# Quadratic settling delay of a NAND channel

## Premises and conventions

A NAND string of $N$ cells is connected at one end to a bit line through a conducting select transistor. The select transistor at the other end is off. All word lines are held at fixed potentials that keep every cell conducting. At $t=0$ the bit line makes an ideal voltage step of height $V_0$, and the channel potential follows. The derivation uses these premises:

1. The conducting channel of each cell is a constant resistance $R>0$. The select transistor and everything else between the ideal step and the first cell form a constant resistance $R_s\ge 0$.
2. Each cell has one channel node with constant capacitance $C>0$ to fixed potentials. There is no capacitance between channel nodes.
3. The node of a cell lies at the far end of its resistance. The path from the bit line to node $k$ therefore contains $R_s$ and $k$ cell resistances.
4. No current leaves the far end, and no current is generated or lost along the channel.
5. Before the step the whole channel is at one potential, equal to that of the bit line. Potentials $v_k(t)$ are counted from this value, so $v_k(0)=0$.

Cells are numbered $k=1,\dots,N$ from the bit line. The remaining error of node $k$ is

$$u_k(t)=V_0-v_k(t),\qquad u_k(0)=V_0 .$$

The Elmore delay of the far end is the first moment of its normalized impulse response $h(t)$:

$$T_N=\int_0^\infty t\,h(t)\,dt,\qquad h(t)=\frac{1}{V_0}\frac{dv_N}{dt}.$$

The claim to be derived is

$$\boxed{T_N=N R_s C+\frac{N(N+1)}{2}\,RC}$$

together with the statement that the time needed to settle within any fixed relative error grows as $N^2$ for long strings.

## Circuit equations

The current that charges node $k$ is

$$i_k=C\frac{dv_k}{dt}=-C\frac{du_k}{dt}.$$

Let $J_m$ be the current through the resistance of cell $m$, positive when it flows away from the bit line. By premise 4 this current charges node $m$ and all nodes beyond it:

$$J_m=\sum_{k=m}^{N} i_k .$$

The select resistance carries $J_1$. Adding the voltage drops between the bit line and node $j$ gives

$$u_j=R_sJ_1+R\sum_{m=1}^{j}J_m .$$

Now insert the sums for the $J_m$. The current $i_k$ occurs once in $J_1$. It occurs in the second term for each $m$ that satisfies both $m\le j$ and $m\le k$, which is $\min(j,k)$ times. Hence

$$u_j=\sum_{k=1}^{N}M_{jk}\,i_k,\qquad M_{jk}=R_s+R\min(j,k). \tag{1}$$

The element $M_{jk}$ is the resistance shared by the paths from the bit line to nodes $j$ and $k$. With $i_k=-C\,du_k/dt$, equation (1) becomes

$$\mathbf u=-C M\,\frac{d\mathbf u}{dt}. \tag{2}$$

## The channel reaches the bit-line potential

The matrix $M$ is symmetric. For a vector $\mathbf x$ of node currents, let $X_m=\sum_{k\ge m}x_k$. The same counting as above gives

$$\mathbf x^{\mathsf T}M\mathbf x=R_sX_1^2+R\sum_{m=1}^{N}X_m^2 .$$

This is never negative. It vanishes only if every $X_m$ vanishes, and then every $x_m=X_m-X_{m+1}$ vanishes too, with $X_{N+1}=0$. Thus $M$ is positive definite, and the eigenvalues of $CM$ are positive times, written in descending order as

$$\tau_1\ge\tau_2\ge\dots\ge\tau_N>0 .$$

In the eigenvector basis of $M$, equation (2) separates into decays $e^{-t/\tau_k}$. Every error $u_k$ therefore tends to zero exponentially, which justifies the integrals to infinite time used below.

## Elmore delay

Since $dv_N/dt=-du_N/dt$, integration by parts gives

$$T_N=-\frac{1}{V_0}\int_0^\infty t\,\frac{du_N}{dt}\,dt
=-\frac{1}{V_0}\Big[t\,u_N\Big]_0^\infty+\frac{1}{V_0}\int_0^\infty u_N\,dt .$$

The bracket vanishes at $t=0$ because of the factor $t$, and at infinite time because $u_N$ decays exponentially. The Elmore delay is thus the area under the normalized far-end error.

Integrating equation (2) over time gives this area without solving for the waveform:

$$\int_0^\infty\mathbf u\,dt=-CM\big[\mathbf u(\infty)-\mathbf u(0)\big]=V_0\,CM\mathbf 1,$$

where $\mathbf 1$ is the vector whose entries are all one. For the far end, $\min(N,k)=k$, so

$$T_N=C\sum_{k=1}^{N}M_{Nk}=C\sum_{k=1}^{N}(R_s+kR).$$

The first term contributes $N R_s$. The second contributes $R(1+2+\dots+N)=RN(N+1)/2$. Therefore

$$T_N=N R_s C+\frac{N(N+1)}{2}RC. \tag{3}$$

The select resistance carries the charge of all $N$ nodes and gives a linear term. The resistance of cell $m$ carries the charge of $N-m+1$ nodes, and summing these numbers gives the quadratic term. The two terms are equal when $N+1=2R_s/R$, and the quadratic term is the larger one for longer strings. Dividing (3) by $N^2$ shows that

$$\lim_{N\to\infty}\frac{T_N}{N^2}=\frac{RC}{2}$$

at fixed $R$, $C$ and $R_s$.

The term linear in $N$ depends on premise 3. If each capacitance is placed at the middle of its cell instead, the path to node $k$ has resistance $R_s+(k-\tfrac12)R$. The last half resistance carries no current, so the end of the channel has the potential of node $N$. The sum is then $N R_s C+N^2RC/2$. The coefficient of $N^2$ is the same under both conventions.

## The delay as a sum of time constants

The Elmore delay is a moment, whereas settling is defined by a tolerated error. To connect the two, the far-end transfer function is needed.

The currents in (1) can also be written in terms of the errors. The drops along the string give $J_1=u_1/(R_s+R)$ and $J_m=(u_m-u_{m-1})/R$ for $m\ge2$, and $i_m=J_m-J_{m+1}$ with $J_{N+1}=0$. This defines a matrix $K$ through $\mathbf i=K\mathbf u$. It is tridiagonal, and its elements next to the diagonal are $-1/R$. Since (1) states $\mathbf u=M\mathbf i$ for arbitrary node potentials, $K=M^{-1}$.

For a bit-line voltage $V(s)$ in the Laplace domain, with zero initial potentials, the node equations are

$$(K+sC)\,\mathbf v(s)=\frac{V(s)}{R_s+R}\,\mathbf e_1 ,$$

where $\mathbf e_1$ is the unit vector of node 1. The far-end potential requires the element $(N,1)$ of the inverse of $K+sC$. By the cofactor rule this element is $(-1)^{N+1}$ times the determinant left after deleting row 1 and column $N$, divided by $\det(K+sC)$. The remaining matrix is triangular with $N-1$ diagonal elements $-1/R$. Its determinant does not depend on $s$. The transfer function $H(s)=v_N(s)/V(s)$ thus has a constant numerator.

At $s=0$ no current flows and $v_N=V$, so $H(0)=1$. This fixes the constant:

$$H(s)=\frac{\det K}{\det(K+sC)}=\frac{1}{\det(1+sCM)}=\prod_{k=1}^{N}\frac{1}{1+s\tau_k}. \tag{4}$$

The diagonal elements of $M$ are $R_s+kR$, the same numbers that were summed in (3). The trace of $CM$ is the sum of its eigenvalues, hence

$$T_N=\sum_{k=1}^{N}\tau_k,\qquad \tau_1\le T_N. \tag{5}$$

A lower bound on $\tau_1$ follows from the Rayleigh quotient of $CM$ with the vector $\mathbf 1$. For this vector $X_m=N-m+1$, and the sum of the squares is $N(N+1)(2N+1)/6$. Thus

$$\tau_1\ge\frac{C\,\mathbf 1^{\mathsf T}M\mathbf 1}{N}
=N R_s C+\frac{(N+1)(2N+1)}{6}RC .$$

Here $(N+1)(2N+1)/6$ exceeds $(N+1)(2N)/6$, which is two thirds of $N(N+1)/2$. The select term is at least two thirds of itself. Together with (5) this gives

$$\frac{2}{3}T_N<\tau_1\le T_N. \tag{6}$$

## Settling time within a fixed error

Let $e(t)=u_N(t)/V_0$ be the normalized far-end error, and let $t_\varepsilon$ be the time at which $e(t_\varepsilon)=\varepsilon$, with $0<\varepsilon<1$. By (4), $h(t)$ is the convolution of the functions $\tau_k^{-1}e^{-t/\tau_k}$ for $t\ge0$. Each of these is positive and has unit area. It follows that $h(t)>0$ for $t>0$ and that

$$e(t)=\int_t^\infty h(t')\,dt'$$

decreases steadily from 1 to 0. The time $t_\varepsilon$ is therefore unique, and the error stays below $\varepsilon$ after it.

**Lower bound.** Let $E_1(x)=e^{-x/\tau_1}$ for $x\ge0$ and $E_1(x)=1$ for $x<0$. For $N=1$, $e(t)=E_1(t)$. For $N\ge2$, let $g$ be the convolution of all factors except the one with $\tau_1$. Then $g\ge0$ has unit area, and

$$e(t)=\int_0^\infty g(y)\,E_1(t-y)\,dy\ \ge\ E_1(t)=e^{-t/\tau_1},$$

because $E_1$ does not increase with its argument. Setting $t=t_\varepsilon$ gives $t_\varepsilon\ge\tau_1\ln(1/\varepsilon)$.

**Upper bound.** For $0<a<1/\tau_1$, the factor $e^{a(t'-t)}$ is at least one in the integral for $e(t)$. Inserting it and extending the integral to $t'=0$ gives

$$e(t)\le e^{-at}\int_0^\infty e^{at'}h(t')\,dt'=e^{-at}\prod_{k=1}^{N}\frac{1}{1-a\tau_k}.$$

Choose $a=1/(2T_N)$, which is allowed because $\tau_1\le T_N$. For numbers $x_k$ between 0 and 1, $\prod(1-x_k)\ge1-\sum x_k$. This follows by induction. If it holds for a product $P\le1$, then a further factor gives $P(1-x)=P-Px\ge P-x$. With $x_k=\tau_k/(2T_N)$ the sum is $1/2$, so the product of the reciprocals is at most 2. Hence

$$e(t)\le2e^{-t/(2T_N)},\qquad t_\varepsilon\le2T_N\ln\frac{2}{\varepsilon}.$$

Combining both bounds with (6) gives

$$\frac{2}{3}\,T_N\ln\frac{1}{\varepsilon}<t_\varepsilon\le2\,T_N\ln\frac{2}{\varepsilon}. \tag{7}$$

The factors multiplying $T_N$ do not depend on $N$. Since $T_N$ grows as $N^2$ at fixed $R$, $C$ and $R_s$, the settling time for fixed $\varepsilon$ lies between two multiples of $N^2$ for long strings. This is the quadratic settling law.

## Numerical illustration: a 96-layer vertical polysilicon channel

Consider a model string with $N=$ 96 cells, one for each layer. The assumed resistance per conducting cell is $R=$ 50000 Ω, the assumed node capacitance is $C=$ 0.02 fF, and the assumed select resistance is $R_s=$ 200000 Ω. The results below belong to this model.

The two terms of (3) are

$$N R_sC=0.384\ \text{ns},\qquad \frac{N(N+1)}{2}RC=4.66\ \text{ns},$$

and their sum is the far-end Elmore delay,

$$T_N=5.04\ \text{ns}.$$

The quadratic term is the larger one, as $N+1$ exceeds $2R_s/R=$ 8. A string with half as many cells and the same $R$, $C$ and $R_s$ has a delay of 1.37 ns. Doubling its length to the full string multiplies the delay by 3.68. This factor is below 4 because the delay (3) contains, besides $N^2RC/2$, the parts $NR_sC$ and $NRC/2$, which are linear in $N$.

The plot below shows the delay (3) and its two terms against the number of cells, with $R=$ 50000 Ω, $C=$ 0.02 fF and $R_s=$ 200000 Ω held fixed. The terms cross at $N=$ 7; the select term is the larger one for shorter strings, and for longer strings the total delay approaches the steeper channel term.

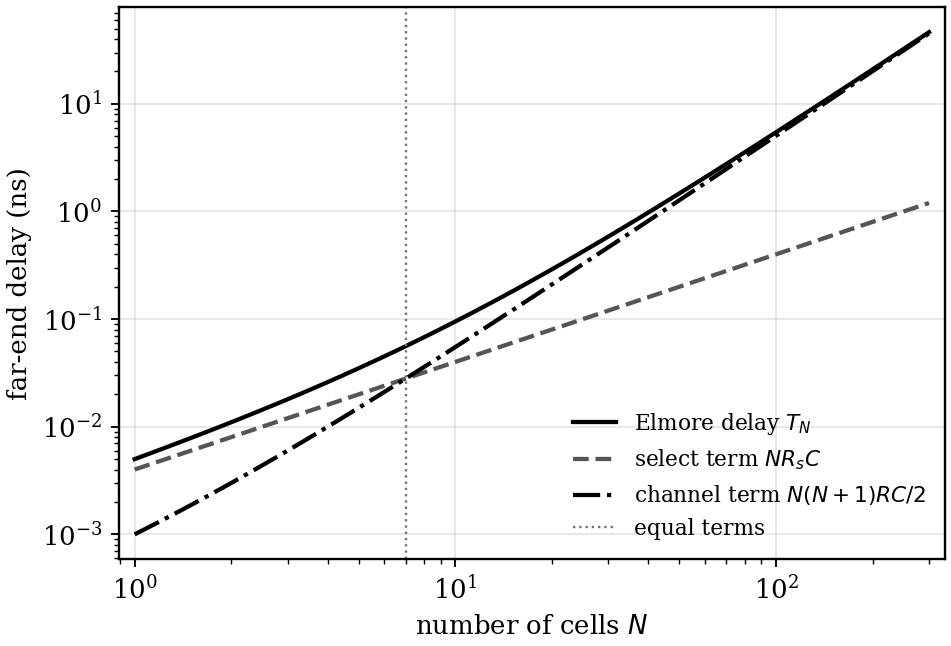

For a tolerated relative error $\varepsilon=$ 0.01, the bounds (7) place the settling time between 15.5 ns and 53.4 ns. The value itself follows from the solution of (2),

$$e(t)=\big[e^{-Kt/C}\,\mathbf 1\big]_N .$$

At $t=T_N$ the far-end error is 0.371, which is larger than the tolerated error. At $t=2T_N$ it is 0.108. The largest eigenvalue of $CM$ is $\tau_1=$ 4.09 ns. Continuing the decay from $2T_N$ with this slowest time constant gives

$$t_\varepsilon=2T_N+\tau_1\ln\frac{e(2T_N)}{\varepsilon}=19.8\ \text{ns}.$$

Evaluating the full matrix exponential at this time returns an error of 0.0100, equal to the tolerated value to within one part in a million. The model channel thus has a far-end Elmore delay of 5.04 ns and settles to the chosen tolerance after 19.8 ns, or 3.93 Elmore delays.